Nitride-to-oxide selectivity near silica saturation: a one-site model

Consider a model stack of plasma-deposited (PECVD) silicon nitride on PECVD oxide in hot phosphoric acid. Temperature and water content are fixed. The bath is large and well stirred, so the concentration C of dissolved silica is uniform and constant. Rates count positive for removal. The nitride is taken to dissolve irreversibly at a rate R_N > 0, independent of C, and to collect no deposit.

The oxide has one kind of surface site, of fixed areal density σ, which reproduces itself whenever a silica unit of volume Ω leaves or joins. Units detach at rate k_d and attach at rate k_aC per site; attached units are identical to those of the film. For a thick film, the probability Pₙ(t) that a site has lost a net number n of units, with n any integer, obeys

dPₙ/dt = k_d Pₙ₋₁ + k_aC Pₙ₊₁ − (k_d + k_aC)Pₙ.  (1)

Multiplying by zⁿ and summing gives, for G = Σ zⁿPₙ,

∂G/∂t = λG,  λ = k_d(z − 1) + k_aC(1/z − 1).

Starting from n = 0, the solution is G = exp(λt). Its derivative with respect to z at z = 1 is the mean loss, ⟨n⟩ = (k_d − k_aC)t. The mean surface recedes by σΩ⟨n⟩, so the oxide rate is

R_ox = R₀(1 − C/Cₛ),  R₀ = σΩk_d,  Cₛ = k_d/k_a.  (2)

The selectivity is therefore

S = R_N/R_ox = R_N/[R₀(1 − C/Cₛ)].  (3)

As C rises to the saturation concentration Cₛ, attachment cancels detachment and S → +∞. Beyond this simple pole oxide deposits and S is negative; |S| is then the nitride thickness removed per oxide thickness gained.

Take the assumed model parameters σ = 1 nm⁻², Ω = 0.05 nm³, k_d = 0.05 s⁻¹, k_a = 0.0100 m³/(mol s) and R_N = 0.1 nm/s. They give R₀ = 2.50 pm/s, Cₛ = 5 mol/m³ and these model values:

C/Cₛ    R_ox (pm/s)    S
0    2.500    40
0.9    0.250    400
0.99    0.025    4000
1.01    -0.025    -4000
1.05    -0.125    -800

In slightly supersaturated acid with C/Cₛ = 1.05, a nitride layer 200 nm thick clears in 2000 s. During a further time τ = 1000 s the uncovered oxide gains a mean thickness

Δh = R₀τ(C/Cₛ − 1) = 0.125 nm.

This change passes smoothly through zero at saturation. A tolerance |Δh| ≤ ε = 0.2 nm requires |C/Cₛ − 1| ≤ ε/(R₀τ), which confines C/Cₛ between 0.92 and 1.08.

The general statement follows from local detailed balance. Let the oxide dissolve by one reversible step that transfers single silica units to an ideal dilute solution. The chemical potential of a dissolved unit exceeds that in the oxide by Δμ = k_BT ln(C/Cₛ), where k_B is Boltzmann's constant and T the temperature. The ratio of attachment to detachment flux is exp(Δμ/k_BT) = C/Cₛ. Writing R_f(C) for the recession rate due to detachment alone,

R_ox = R_f(C)(1 − C/Cₛ).

If R_f and R_N depend on C but are continuous and positive at Cₛ, then

(1 − C/Cₛ)S → R_N(Cₛ)/R_f(Cₛ)  as C → Cₛ.  (4)

Detailed balance thus fixes the position of the divergence, its first order and the change of sign, while kinetics sets its amplitude. The one-site model is the case of constant R_N and R_f = R₀, for which (3) holds at every C ≠ Cₛ.

The model oxide, with R₀ = 2.50 pm/s, is compared in the figure with one whose R₀ is five times larger, by plotting |S| from (3) against |1 − C/Cₛ| at the same Cₛ and R_N = 0.1 nm/s. On logarithmic axes both lines have slope −1, the mark of a first-order pole, and the faster kinetics only lowers |S| by a factor of five. The tabulated values from both sides of saturation lie on the upper line, where those for C/Cₛ = 0.99 and 1.01 coincide because they differ only in sign.

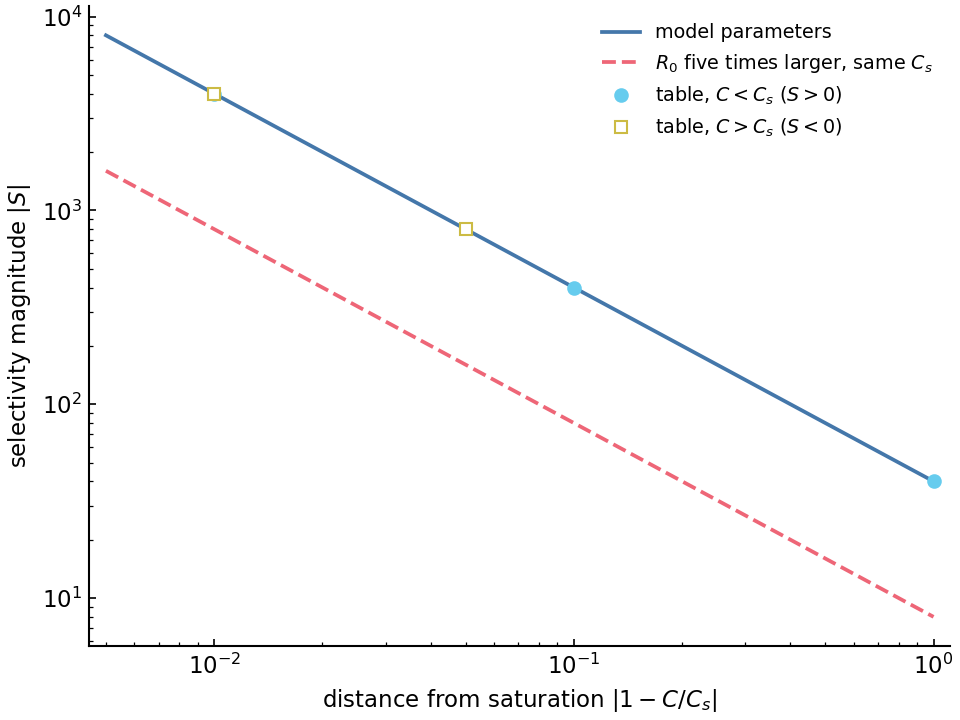

